# A layer of fermionic dipoles: response of energy and effective mass

A single layer holds $^{40}\mathrm{K}^{87}\mathrm{Rb}$ molecules of mass $m$ = 127 amu at sheet density $n$ = 10⁸ cm⁻². Each has an assumed dipole moment $p$ = 0.1 debye normal to the layer. **How do the energy and effective mass respond if we (a) double $p$, (b) quadruple $n$, (c) double $m$, or (d) add a contact interaction?**

## Model

Take a uniform, single-component Fermi gas of zero thickness at zero temperature. The pair repulsion is $d^2/r^3$, with $d^2=p^2/(4\pi\varepsilon_0)$. Define

$$k_F=\sqrt{4\pi n},\quad E_F=\frac{\hbar^2k_F^2}{2m},\quad r_*=\frac{md^2}{\hbar^2},\quad g=k_Fr_*.$$

We work to first order in the coupling, with the premise $g\ll1$.

## Derivation

A short-distance cutoff makes the Fourier transform $V(q)$ finite. As the cutoff shrinks to zero,

$$V(0)-V(q)=2\pi d^2\int_0^\infty\frac{1-J_0(qr)}{r^2}\,\mathrm dr=2\pi d^2q,$$

where $J_0$ is the Bessel function. Each occupied state $\mathbf k'$ shifts state $\mathbf k$ through a Hartree term $V(0)$ and a Fock (exchange) term $-V(s)$, with $s=|\mathbf k-\mathbf k'|$. The constant $V(0)$ cancels, leaving the energy shift

$$\Sigma(k)=\frac{d^2}{2\pi}\int_{k'<k_F}s\,\mathrm d^2k'.$$

For $k=k_F$, use polar coordinates $(s,\theta)$ centred on $\mathbf k$, measuring $\theta$ from the inward direction. The occupied disc is $s<2k_F\cos\theta$, and $\partial s/\partial k=\cos\theta$. Hence

$$\Sigma(k_F)=\frac{d^2}{2\pi}\int_{-\pi/2}^{\pi/2}\frac{(2k_F\cos\theta)^3}{3}\,\mathrm d\theta=\frac{16d^2k_F^3}{9\pi},$$

$$\Sigma'(k_F)=\frac{d^2}{2\pi}\int_{-\pi/2}^{\pi/2}\frac{(2k_F\cos\theta)^2}{2}\cos\theta\,\mathrm d\theta=\frac{4d^2k_F^2}{3\pi}.$$

Let $u$ be the interaction energy per particle. The shift of the chemical potential is $\partial(nu)/\partial n=\Sigma(k_F)\propto n^{3/2}$, so $u=\tfrac25\Sigma(k_F)$. Adding the mean kinetic energy $E_F/2$ gives

$$\frac EN=\frac{E_F}{2}+\frac{32d^2k_F^3}{45\pi}=\frac{E_F}{2}\left(1+\frac{128}{45\pi}g\right).$$

The slope of the dispersion defines the effective mass through $\hbar^2k_F/m^*=\hbar^2k_F/m+\Sigma'(k_F)$. To first order,

$$\frac{m^*}{m}=1-\frac{4}{3\pi}g.$$

## Prediction by reasoning

The shift $\Sigma$ is positive and rises with $k$ at the Fermi edge. The interaction therefore raises the energy and steepens the dispersion, making $m^*<m$. The sizes follow from

$$u\propto p^2n^{3/2},\qquad E_F\propto\frac nm,\qquad 1-\frac{m^*}{m}\propto g\propto mp^2n^{1/2}.$$

- **(a) Double the dipole.** $E_F$ stays fixed, while $u$ and the fractional mass reduction both quadruple.
- **(b) Quadruple the density.** $u$ grows eightfold and $E_F$ fourfold. The denser gas is more strongly coupled, and the fractional mass reduction doubles.
- **(c) Double the mass.** $u$ stays fixed and $E_F$ halves. The total energy falls by less than half, and the fractional mass reduction doubles.
- **(d) Add a contact interaction.** Its transform is constant in $q$ and cancels between Hartree and Fock terms. Nothing changes.

## Calculation

The model gives the following values, with energies divided by Boltzmann's constant.

| Case | $g$ | $E_F$ (nK) | $u$ (nK) | $E/N$ (nK) | $m^*/m-1$ (%) |
|---|---|---|---|---|---|
| Starting layer | 0.0672 | 24.0 | 0.730 | 12.7 | −2.85 |
| (a) $2p$ | 0.269 | 24.0 | 2.92 | 14.9 | −11.4 |
| (b) $4n$ | 0.134 | 96.0 | 5.84 | 53.8 | −5.71 |
| (c) $2m$ | 0.134 | 12.0 | 0.730 | 6.73 | −5.71 |
| (d) Contact term | 0.0672 | 24.0 | 0.730 | 12.7 | −2.85 |

Cases (b) and (c) share the same $g$ and hence the same $m^*/m$, yet their energies move oppositely: $E/N$ is multiplied by 4.23 in (b) and by 0.529 in (c).

The gap between $E/N$ and its kinetic part $E_F/2$, plotted against density at fixed $p$ = 0.1 debye, is the same for masses $m$ and $2m$, because $u\propto p^2n^{3/2}$ does not contain the mass. It widens from 0.730 nK at the starting density to 5.84 nK at four times that density. Case (b) climbs along the $E/N$ curve for mass $m$, while case (c) drops to the curve for $2m$ at the starting density.

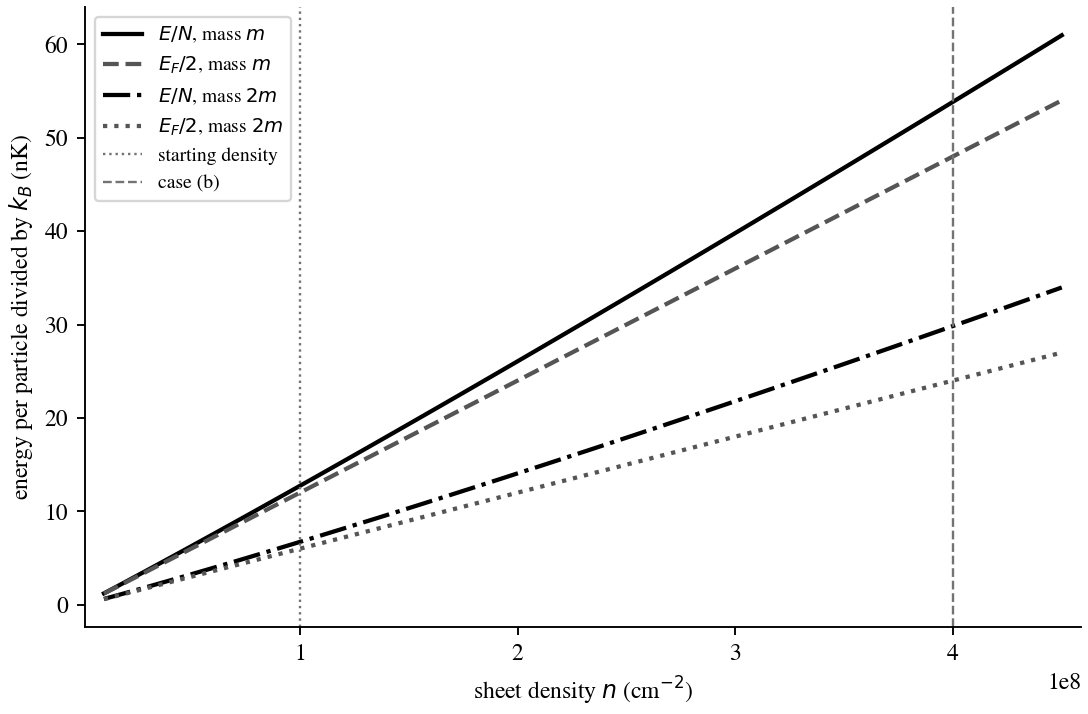

